# Operation count of the recursive Green function in real space and in mode space

## Problem

A silicon wire of square cross-section is described by a one-band, single-valley effective-mass Hamiltonian on a cubic grid. It has $N_x$ slices along the transport axis $x$ and $N_c$ unknowns per slice.

(a) Derive the recursion for the diagonal blocks of the retarded Green function.
(b) Count its operations per energy in real space.
(c) Repeat the count with $M$ coupled transverse modes per slice, and state what the truncated matrix represents.
(d) Find the speed-up without and with the cost of finding the modes.
(e) Evaluate the results for a wire of 5 nm by 5 nm on a 0.25 nm grid with 10 modes.

## Premises and conventions

1. The effective-mass tensor is diagonal in the grid axes, with hopping energies $t_\alpha=\hbar^2/(2m_\alpha a^2)$ for $\alpha=x,y,z$ and grid spacing $a$. All energies are measured in units of $t_x$, so $t_x=1$.
2. The wave function vanishes on the side walls. Points on the walls are therefore not unknowns.
3. The matrix to be inverted is $A=(E+i\eta)I-H-\Sigma$ with $\eta>0$. The retarded contact self-energy $\Sigma$ acts within the first and within the last slice, and $\Gamma=i(\Sigma-\Sigma^\dagger)$ is positive semidefinite. Its blocks are supplied in the basis in use, and their cost is not counted.
4. Cost means the number of complex multiplications and divisions. Additions are not counted. Matrix products follow the row-by-column rule, and no product is stored for later reuse.
5. $N_x\ge 2$ and $1\le M\le N_c$.

Let $h_i$ be the $N_c\times N_c$ Hamiltonian within slice $i$. It contains the potential, the on-site energy $2(t_x+t_y+t_z)$ and the hopping $-t_y$, $-t_z$ between neighbours in the slice. Neighbouring slices are coupled by $H_{i,i\pm1}=-I$. Hence $A$ is block tridiagonal, with

$$A_{ii}=D_i=(E+i\eta)I-h_i-\Sigma_i,\qquad A_{i,i\pm1}=+I .$$

The derivation in (a) keeps general coupling blocks $A_{i,i\pm1}$, because they are needed in mode space.

## (a) The recursion

**Existence of the inverses.** For any vector $v\neq0$,

$$\operatorname{Im}\,v^\dagger A v=\eta\,\|v\|^2+\tfrac12 v^\dagger\Gamma v\ \ge\ \eta\,\|v\|^2>0 .$$

So $Av\ne0$, and $A$ is invertible. Taking $v$ nonzero on a subset of the unknowns proves the same for every principal submatrix of $A$.

**Inverse of a two-by-two block matrix.** Split the unknowns into two groups and write

$$A=\begin{pmatrix}P&b\\ c&Q\end{pmatrix},\qquad G=A^{-1}=\begin{pmatrix}G_{PP}&G_{PQ}\\ G_{QP}&G_{QQ}\end{pmatrix}.$$

The second block column of $AG=I$ reads $PG_{PQ}+bG_{QQ}=0$ and $cG_{PQ}+QG_{QQ}=I$. Eliminating $G_{PQ}=-P^{-1}bG_{QQ}$ gives

$$G_{QQ}=(Q-cP^{-1}b)^{-1}. \tag{1}$$

The first block column reads $PG_{PP}+bG_{QP}=I$ and $cG_{PP}+QG_{QP}=0$. Inserting $G_{PP}=P^{-1}(I-bG_{QP})$ into the second equation gives $(Q-cP^{-1}b)G_{QP}=-cP^{-1}$, so $G_{QP}=-G_{QQ}cP^{-1}$. Therefore

$$G_{PP}=P^{-1}+P^{-1}b\,G_{QQ}\,c\,P^{-1}. \tag{2}$$

**Forward pass.** Let $A^{(i)}$ be the part of $A$ that belongs to slices $1,\dots,i$, and let $g_i$ be the last diagonal block of its inverse. Apply (1) to $A^{(i)}$ with $P=A^{(i-1)}$ and $Q=D_i$. The off-diagonal parts $b$ and $c$ connect slice $i$ to slice $i-1$ alone, so $cP^{-1}b$ contains just the last diagonal block of $P^{-1}$, which is $g_{i-1}$. Thus

$$g_1=D_1^{-1},\qquad g_i=\left(D_i-A_{i,i-1}\,g_{i-1}\,A_{i-1,i}\right)^{-1},\quad i=2,\dots,N_x. \tag{3}$$

**Backward pass.** Since $A^{(N_x)}=A$, the last block is $G_{N_xN_x}=g_{N_x}$. For $i<N_x$, apply (2) to the full matrix with $P=A^{(i)}$. Here $b$ and $c$ connect slice $i$ to slice $i+1$ alone. The block $(i,i)$ of (2) is

$$G_{ii}=g_i+g_i\,A_{i,i+1}\,G_{i+1,i+1}\,A_{i+1,i}\,g_i,\quad i=N_x-1,\dots,1. \tag{4}$$

Equations (3) and (4) give all diagonal blocks of $G$.

## (b) Count in real space

Let the blocks have size $n\times n$.

**One product.** Each of the $n^2$ entries is a sum of $n$ products, so the cost is $n^3$.

**One inversion.** In-place Gauss–Jordan elimination has $n$ pivot steps. One step takes

- 1 division for the reciprocal of the pivot,
- $n-1$ multiplications for the rest of the pivot row,
- $n-1$ multiplications for the rest of the pivot column,
- $(n-1)^2$ multiplications for the remaining entries.

The sum is $1+2(n-1)+(n-1)^2=n^2$. Row exchanges need no multiplication. The $n$ steps together cost $n^3$.

**Dense recursion.** If the couplings are treated as full matrices, the parts are

- the first slice in (3): one inversion, $n^3$;
- each of the other $N_x-1$ slices in (3): two products and one inversion, $3n^3$;
- each of the $N_x-1$ slices in (4): four products, $4n^3$.

The total is

$$C(n)=n^3+3(N_x-1)n^3+4(N_x-1)n^3=(7N_x-6)\,n^3. \tag{5}$$

In real space $n=N_c$. Because $N_x\le 7N_x-6<7N_x$, the cost per energy is of order $N_xN_c^3$.

**Use of the identity couplings.** In real space $A_{i,i\pm1}=I$, and products with $I$ can be skipped. Then (3) needs $N_x$ inversions and (4) needs two products for each of $N_x-1$ slices:

$$C_{I}=N_xN_c^3+2(N_x-1)N_c^3=(3N_x-2)\,N_c^3. \tag{6}$$

The order is again $N_xN_c^3$; the prefactor has changed.

## (c) Count in mode space

**Projection.** In each slice solve $h_iu_{im}=\varepsilon_{im}u_{im}$ with orthonormal eigenvectors. Let the columns of $U_i$ be the $M$ retained eigenvectors, and those of $V_i$ the $N_c-M$ discarded ones. Write $\psi_i=U_i\varphi_i$ and multiply the equation of slice $i$ from the left by $U_i^\dagger$. The new blocks are

$$\tilde D_i=(E+i\eta)I_M-\operatorname{diag}(\varepsilon_{i1},\dots,\varepsilon_{iM})-U_i^\dagger\Sigma_iU_i,\qquad \tilde A_{i,i\pm1}=U_i^\dagger U_{i\pm1}. \tag{7}$$

Each slice is still coupled to its two neighbours alone, so the projected matrix $\tilde A$ is block tridiagonal with blocks of size $M\times M$. Let $U$ be the block-diagonal matrix of the $U_i$. Its columns are orthonormal, so

$$\operatorname{Im}\varphi^\dagger\tilde A\varphi=\operatorname{Im}(U\varphi)^\dagger A(U\varphi)\ge\eta\|\varphi\|^2 .$$

All inverses therefore exist as in (a), and (3) and (4) apply unchanged.

**Cost.** If the potential profile changes from slice to slice, $U_i^\dagger U_{i+1}$ is in general neither diagonal nor the identity. The modes are then coupled, and the products with the couplings must be carried out. Setting $n=M$ in (5) gives

$$C(M)=(7N_x-6)\,M^3, \tag{8}$$

which is of order $N_xM^3$.

**What the truncated matrix represents.** Order the complete mode basis into retained modes (index $r$) and discarded modes (index $d$). Then $A_{rr}=\tilde A$. Equation (1), with the retained modes as the second group, gives the retained block of the full Green function:

$$U^\dagger GU=\left(\tilde A-A_{rd}\,A_{dd}^{-1}\,A_{dr}\right)^{-1}. \tag{9}$$

The mode-space solver computes $\tilde A^{-1}$ and so omits the second term in the bracket. Apart from contact terms $U_i^\dagger\Sigma_iV_i$, the nonzero blocks of $A_{rd}$ are $U_i^\dagger V_{i\pm1}$, because $U_i^\dagger h_iV_i=0$. Two cases follow:

- If all slices have the same retained eigenvectors and $\Sigma$ does not mix retained with discarded modes, then $A_{rd}=A_{dr}=0$, and $\tilde A^{-1}=U^\dagger GU$ for any $M$.
- If $M=N_c$, there are no discarded modes, and the two solvers give the same Green function in two bases.

## (d) Speed-up

The speed-up is the ratio of operation counts, with equal time per operation as a premise.

**Solver alone.** Dividing (5) at $n=N_c$ by (8), the factor $7N_x-6$ cancels:

$$\boxed{S=\frac{C(N_c)}{C(M)}=\left(\frac{N_c}{M}\right)^3} \tag{10}$$

This compares the same dense recursion in both bases. If the real-space solver skips the identity couplings, (6) replaces (5), and

$$S_I=\frac{3N_x-2}{7N_x-6}\,S=\left[\frac37+\frac{4}{7(7N_x-6)}\right]S. \tag{11}$$

The bracket falls from $1/2$ at $N_x=2$ towards $3/7$ for $N_x\to\infty$. The order $(N_c/M)^3$ is kept.

**With the cost of the modes.** Let a dense eigensolver need $\kappa N_c^3$ operations per slice. The $N_x-1$ overlap matrices $U_i^\dagger U_{i+1}$ cost $M^2N_c$ each; their adjoints need no multiplication. The preparation cost for one potential profile is

$$C_{\rm prep}=\kappa N_xN_c^3+(N_x-1)M^2N_c. \tag{12}$$

Neither $h_i$ nor its eigenvectors depend on $E$, so this cost is paid once for all $N_E$ energies. The net speed-up is

$$S_{\rm net}=\frac{N_E\,C(N_c)}{C_{\rm prep}+N_E\,C(M)} .$$

Dividing numerator and denominator by $C(M)$ gives

$$\boxed{S_{\rm net}=S\,\frac{N_E}{N_E+N_*},\qquad N_*=\frac{C_{\rm prep}}{C(M)}} \tag{13}$$

At $N_E=N_*$ half of the solver speed-up is reached, and for $N_E\to\infty$ the net speed-up tends to $S$. Since the denominator of $S_{\rm net}$ exceeds $\kappa N_xN_c^3$,

$$S_{\rm net}<\frac{N_E(7N_x-6)}{\kappa N_x}<\frac{7N_E}{\kappa}. \tag{14}$$

This bound does not contain $M$: at a fixed number of energies, retaining fewer modes cannot raise the net speed-up above it.

## (e) Numerical illustration

**Data.** The wire has sides $W=$ 5 nm and a length of 20 nm, the grid spacing is $a=$ 0.25 nm, and $M=$ 10. The potential profile is held fixed while 1000 energies are solved. The eigensolver prefactor is assumed to be $\kappa=$ 10. The counts contain no masses or band energies, so no material value of silicon is needed.

**Grid.** By premise 2, each side has $W/a-1=$ 19 interior points. Hence $N_c=$ 361. With one slice per grid spacing, $N_x=$ 80, and the prefactor in (5) is $7N_x-6=$ 554.

| Quantity | Equation | Value |
|---|---|---|
| Real space, dense couplings, operations per energy | (5) | 2.61 × 10¹⁰ |
| Real space, identity couplings skipped, operations per energy | (6) | 1.12 × 10¹⁰ |
| Mode space, operations per energy | (8) | 5.54 × 10⁵ |
| Solver speed-up $S$ | (10) | 4.70 × 10⁴ |
| Solver speed-up $S_I$ | (11) | 2.02 × 10⁴ |
| Preparation of the modes, operations | (12) | 3.76 × 10¹⁰ |
| Number of energies for half of $S$, $N_*$ | (13) | 6.79 × 10⁴ |
| Net speed-up $S_{\rm net}$ at the stated number of energies | (13) | 682 |
| Upper bound $7N_E/\kappa$ | (14) | 700 |

**Answer.** Per energy, the mode-space recursion needs fewer operations than the dense real-space recursion by a factor of 4.70 × 10⁴. In this model $N_E<N_*$, so finding the modes costs more than all the mode-space recursions together, and the net factor is 682. If the real-space solver skips the identity couplings, the net factor is 293.

How many energies must be solved before retaining fewer modes pays off? The net speed-up (13) over the dense real-space recursion is plotted against $N_E$ for three values of $M$, with $N_c=$ 361, $N_x=$ 80 and $\kappa=$ 10 held fixed, together with the bound $7N_E/\kappa$ from (14). At few energies all three curves lie close to the bound, so the choice of $M$ hardly matters; with more energies each bends towards its own limit $S$, which is higher but reached later for smaller $M$.

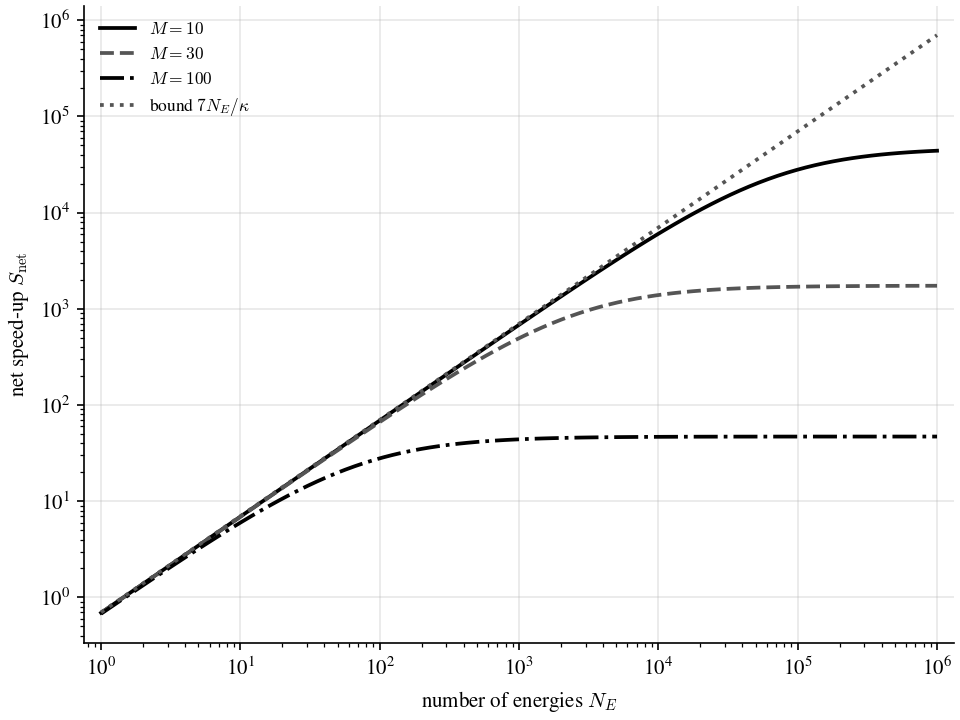

